# The edge-fragment length below which finer cutting adds no first-order contours

## Premises

**Student:** I can cut a mask edge into shorter and shorter fragments and move each one separately. What stops me from steering the printed contour equally finely?

**Lecturer:** The range of spatial frequencies that reaches the image. Take these premises:

1. The mask is thin and binary, with transmission $t=1$ or $0$, and the imaging is scalar.
2. The pupil is a uniform, aberration-free disc of numerical aperture $NA$, in focus.
3. The source is a uniform disc of partial coherence $0<\sigma\le 1$, of wavelength $\lambda$. Its points are mutually incoherent.
4. The edge is straight and infinitely long, apart from small displacements of its fragments.

All mask dimensions are quoted at wafer scale. I measure lengths in units of $\lambda/NA$ and spatial frequencies in units of $NA/\lambda$, so the pupil has radius 1 and the source has radius $\sigma$. A fragment of length $L$ becomes $\ell=L\,NA/\lambda$.

A source point $\mathbf s=(s_x,s_y)$ shifts the mask spectrum by $\mathbf s$. With $T$ the Fourier transform of $t$, and $P=1$ inside the pupil and 0 outside,

$$E_{\mathbf s}(\mathbf r)=\int P(\mathbf s+\mathbf u)\,T(\mathbf u)\,e^{2\pi i\mathbf u\cdot\mathbf r}\,d^2u,\qquad
I(\mathbf r)=\frac{1}{\pi\sigma^2}\int_{|\mathbf s|\le\sigma}|E_{\mathbf s}(\mathbf r)|^2\,d^2s .$$

I have dropped a common phase of unit modulus from $E_{\mathbf s}$. A fully clear mask gives $I=1$.

## What the jogs add to the field

**Student:** Where do the jogs enter?

**Lecturer:** Let the edge run along $y$, with the clear side at $x<0$. A displacement $d(y)$, positive towards the dark side, gives $t=\theta(d(y)-x)$, where $\theta$ is the unit step. The imaging kernel is smooth because the pupil is bounded. Integrating it over the added strip therefore gives, to first order in $d$,

$$t\simeq\theta(-x)+d(y)\,\delta(x).$$

**Student:** The jog has vertical walls. Doesn't a small-slope expansion fail there?

**Lecturer:** No slope was expanded. At each $y$ I integrated over a strip of width $|d(y)|$, so $d$ has to be small but may jump.

Now consider a mask component $g(x)e^{2\pi iqy}$. Its light crosses the pupil at height $s_y+q$, where the pupil has half-width

$$w(s_y+q),\qquad w(v)=\begin{cases}\sqrt{1-v^2}, & |v|\le1\\ 0, & |v|>1.\end{cases}$$

The field is $e^{2\pi iqy}\int g(x')K_{\mathbf s}(x-x';q)\,dx'$. With the pupil coordinate $p=s_x+u_x$, the kernel is

$$K_{\mathbf s}(X;q)=\int_{-w}^{w}e^{2\pi i(p-s_x)X}\,dp=e^{-2\pi is_xX}\,\frac{\sin(2\pi wX)}{\pi X},\qquad w=w(s_y+q).$$

At $X=0$ this equals $2w(s_y+q)$.

**Student:** The pupil has radius 1. Why isn't the cut-off simply $q=1$?

**Lecturer:** That would follow for on-axis light, with $s_y=0$. A source point at $s_y=-\sigma$ shifts the component down by $\sigma$, so it can enter the pupil up to $q=1+\sigma$. Whether it then makes a ripple depends on its interference with the light of the straight edge.

## Interference with the straight edge

**Student:** So both fields must pass for the same source point?

**Lecturer:** Yes. Write $E_0$ for the straight-edge field and $\delta E$ for the field added by the displacement. The first-order intensity from one source point is $2\,\mathrm{Re}(E_0^*\,\delta E)$.

At the nominal edge, $x=0$, the straight-edge field is

$$E_0=\int_0^\infty e^{-2\pi is_xX}\,\frac{\sin(2\pi w_0X)}{\pi X}\,dX,\qquad w_0=w(s_y).$$

For its real part, use $\sin A\cos B=\tfrac12[\sin(A+B)+\sin(A-B)]$ and $\int_0^\infty \sin(cX)/X\,dX=\pi/2$ for $c>0$. Every interior source point has $|\mathbf s|<1$, hence $w_0+s_x>0$ and $w_0-s_x>0$. Therefore

$$\mathrm{Re}\,E_0=\frac{1}{2\pi}\left(\frac{\pi}{2}+\frac{\pi}{2}\right)=\frac12 .$$

This is where $\sigma\le1$ enters. For the imaginary part, Frullani's integral gives

$$\mathrm{Im}\,E_0=-\frac{1}{2\pi}\ln\frac{w_0+s_x}{w_0-s_x}.$$

It is odd in $s_x$, and its logarithmic singularity at the pupil rim is integrable.

Now let $d(y)=b\cos(2\pi qy)$. Each exponential carries half of $b$, and the kernel at the edge is $2w$, so

$$\delta E=b\left[w(s_y+q)e^{2\pi iqy}+w(s_y-q)e^{-2\pi iqy}\right].$$

**Student:** The imaginary part of $E_0$ can multiply the imaginary part of this. Why may you discard it?

**Lecturer:** Because $\delta E$ does not depend on $s_x$. The points $(s_x,s_y)$ and $(-s_x,s_y)$ both lie in the source disc, and their imaginary contributions cancel. The factor $E_0^*$ may thus be replaced by $\tfrac12$ under the source integral. The two $w$ terms have equal source integrals, because the disc and $w$ are both even. The result is

$$\delta I(0,y)=G(q)\,b\cos(2\pi qy),$$

$$G(q)=\frac{2}{\pi\sigma^2}\int_{|\mathbf s|\le\sigma}w(s_y+q)\,d^2s
=\frac{4}{\pi\sigma^2}\int_{-\sigma}^{\sigma}\sqrt{\sigma^2-v^2}\;w(v+q)\,dv .$$

The last step integrates over $s_x$, whose range at $s_y=v$ has length $2\sqrt{\sigma^2-v^2}$.

## From intensity to contour

**Student:** I print a contour, not an intensity ripple.

**Lecturer:** Choose the threshold $I_0(0)$, the straight-edge intensity at the nominal edge. The undisturbed contour then lies at $x=0$. A uniform displacement $b$ is the case $q=0$, and it turns $I_0(x)$ into $I_0(x-b)$. Comparing first-order changes at $x=0$ gives $-I_0'(0)\,b=G(0)\,b$, so $I_0'(0)=-G(0)$.

For a modulated edge, the contour displacement $\delta x$ satisfies $I_0'(0)\,\delta x+\delta I=0$. Hence

$$\delta x(y)=C(q)\,b\cos(2\pi qy),\qquad C(q)=\frac{G(q)}{G(0)} .$$

**Student:** Could $C(q)$ vanish somewhere below the cut-off and spoil the limit?

**Lecturer:** The integrand of $G$ is never negative. For $q\ge0$ it is positive on an interval exactly when $(-\sigma,\sigma)$ overlaps $(-1-q,\,1-q)$. This requires $-\sigma<1-q$. Therefore

$$C(q)>0\ \text{ for }\ 0\le q<1+\sigma,\qquad C(q)=0\ \text{ for }\ q\ge1+\sigma .$$

In ordinary units the cut-off frequency is $(1+\sigma)NA/\lambda$.

## Alternating jogs

**Student:** My jogs form a square wave, not a cosine.

**Lecturer:** Then expand it. Displacements $+a$ and $-a$ on successive fragments repeat after two fragments, so the period is $2\ell$:

$$d(y)=\frac{4a}{\pi}\sum_{m=1,3,5,\ldots}\frac1m\sin\frac{\pi my}{\ell}.$$

The frequencies are $m/(2\ell)$, and the lowest is $1/(2\ell)$. A sine is a cosine shifted along $y$, so the same $C(q)$ applies to each term. If $1/(2\ell)>1+\sigma$, every term is blocked. Restoring units gives

$$\boxed{L<L_c=\frac{\lambda}{2(1+\sigma)NA}\quad\Longrightarrow\quad\text{no first-order ripple.}}$$

At $L=L_c$ the ripple also vanishes, since $C(1+\sigma)=0$. For $L>L_c$ the fundamental has $C>0$, so a first-order ripple is present.

**Student:** Suppose I make the alternating jogs larger. Does a second-order ripple appear?

**Lecturer:** Not for this pattern. Whatever the size of $a$, the mask has period $2\ell$ along $y$, so its components have $q=m/(2\ell)$ with integer $m$. For $m\ne0$ and $L<L_c$,

$$\left|s_y+\frac{m}{2\ell}\right|\ge\frac{1}{2\ell}-\sigma>1 .$$

No such component enters the pupil from any source point. What remains is the mask averaged along $y$: transmission 1 for $x<-a$, $\tfrac12$ for $|x|<a$, and 0 for $x>a$. Its image has no dependence on $y$.

## Why finer fragments add no independent control

**Student:** Alternation is one pattern. With many short fragments I can choose others. Why should they not give me new contours?

**Lecturer:** Let the displacement pattern repeat after a length $\Lambda$, again in units of $\lambda/NA$, with $N=\Lambda/\ell$ fragments. Fragment $n$ extends from $n\ell$ to $(n+1)\ell$ and has displacement $d_n$. The Fourier coefficient of $d(y)$ at frequency $m/\Lambda$ is

$$D_m=S_m\,c_m,\qquad c_m=\frac1N\sum_{n=0}^{N-1}d_n\,e^{-2\pi im(n+1/2)/N},\qquad
S_m=\frac{\sin(\pi m/N)}{\pi m/N},\quad S_0=1 .$$

The factor $S_m$ comes from integrating the exponential over one fragment. Let $M$ be the largest integer below $\Lambda(1+\sigma)$. The first-order contour is then

$$\delta x(y)=\sum_{m=-M}^{M}C\!\left(\frac{|m|}{\Lambda}\right)D_m\,e^{2\pi imy/\Lambda}.$$

Since $d(y)$ is real, $D_{-m}=D_m^*$. The contour thus has $2M+1$ real degrees of freedom: one from $D_0$ and two from each $m=1,\ldots,M$.

**Student:** And if my fragments are shorter than $L_c$?

**Lecturer:** Then $N>2\Lambda(1+\sigma)>2M$, so $N\ge2M+1$. The indices $-M,\ldots,M$ are distinct modulo $N$, and none of the corresponding $S_m$ vanishes. The discrete Fourier transform can therefore be inverted to produce any chosen set of visible coefficients, with the remaining ones set to zero.

It follows that every fragment length below $L_c$ reaches the same set of first-order contours. Cutting finer raises the number of mask segments $N$, but the contour keeps its $2M+1$ degrees of freedom. The other $N-(2M+1)$ independent combinations of displacements leave it unchanged to first order.

**Student:** Is $L_c$ then a real dividing line, or might independence already be lost for longer fragments?

**Lecturer:** Take $L>L_c$, so that $N/2<\Lambda(1+\sigma)$. Choose $N$ consecutive indices with $|m|\le N/2$. All of them are visible, with $C>0$ and $S_m\ne0$. The contour therefore determines all $N$ independent coefficients $c_m$, and these determine every $d_n$. Two different displacement patterns cannot share a first-order contour, so the fragments are linearly independent.

For $L<L_c$ we have $N\ge2M+1$, and independence is lost exactly when $N>2M+1$. An even $N$ cannot equal $2M+1$, so for an even number of fragments per repeat $L_c$ is the dividing length for linear independence. For odd $N$ the fragments can be shorter than $L_c$ and still independent, namely when $N=2M+1$.

**Student:** Does the loss of independence extend to second order for arbitrary patterns?

**Lecturer:** This proof does not say so. The next term in the mask expansion contains $d(y)^2$. If $d$ has two blocked frequencies $q_1$ and $q_2$, its square contains $q_1-q_2$, which can lie below the cut-off. The statement about arbitrary patterns is a first-order statement, whereas the absence of ripple from alternating jogs holds to all orders under the premises.

## Numerical illustration

**Student:** Give me numbers for KrF at $NA=0.70$ and $\sigma=0.5$.

**Lecturer:** I take an assumed wavelength of 248 nm for the model exposure system. Then

$$L_c=\frac{\lambda}{2(1+\sigma)NA}=118\ \text{nm}.$$

Let alternating jogs have displacements of plus and minus 4 nm. For fragments of 150 nm, the fundamental has the scaled frequency $q=\lambda/(2L\,NA)=1.18$, below the cut-off $1+\sigma=1.50$. The integral gives $C(q)=0.131$. The third and higher harmonics are blocked, so the first-order contour is a sine of amplitude

$$\frac{4a}{\pi}\,C(q)=0.665\ \text{nm}.$$

For fragments of 100 nm the fundamental moves to $q=1.77$, above the cut-off, and the ripple is zero.

The first-order ripple amplitude is plotted against the fragment length $L$ for alternating jogs of plus and minus 4 nm, with $\lambda=248$ nm, $NA=0.70$ and $\sigma=0.5$ held fixed. It is zero up to $L_c=118$ nm and then rises gradually from zero, so fragments only slightly longer than $L_c$ print a very weak ripple.

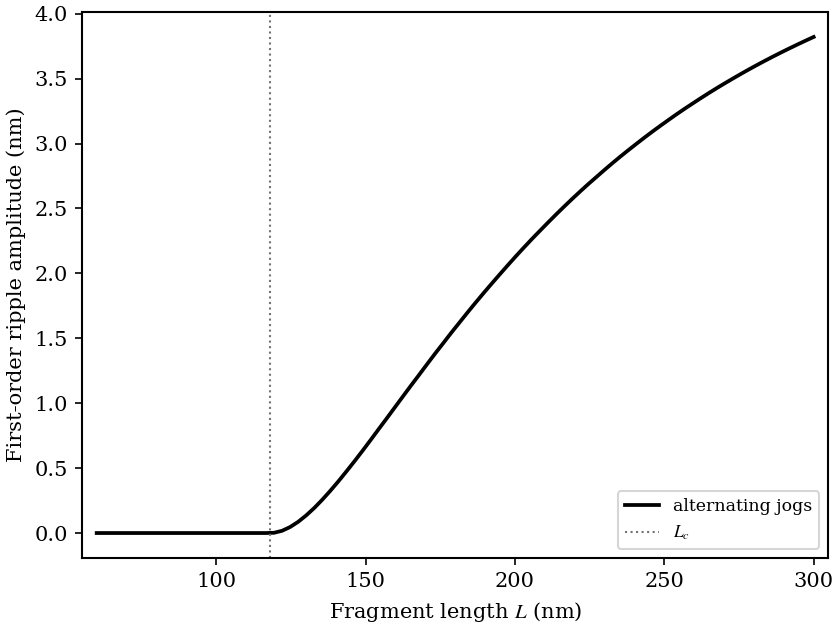

Now let a general pattern repeat every 1200 nm. The largest visible index is $M=5$, so the contour has 11 degrees of freedom. The fragment counts compare as follows:

| Fragment length (nm) | Fragments per repeat | Independent first-order controls | Combinations without first-order effect |
|---:|---:|---:|---:|
| 150 | 8 | 8 | 0 |
| 100 | 12 | 11 | 1 |
| 50 | 24 | 11 | 13 |

Going from 100 nm to 50 nm doubles the number of fragments and leaves the number of independent first-order controls unchanged.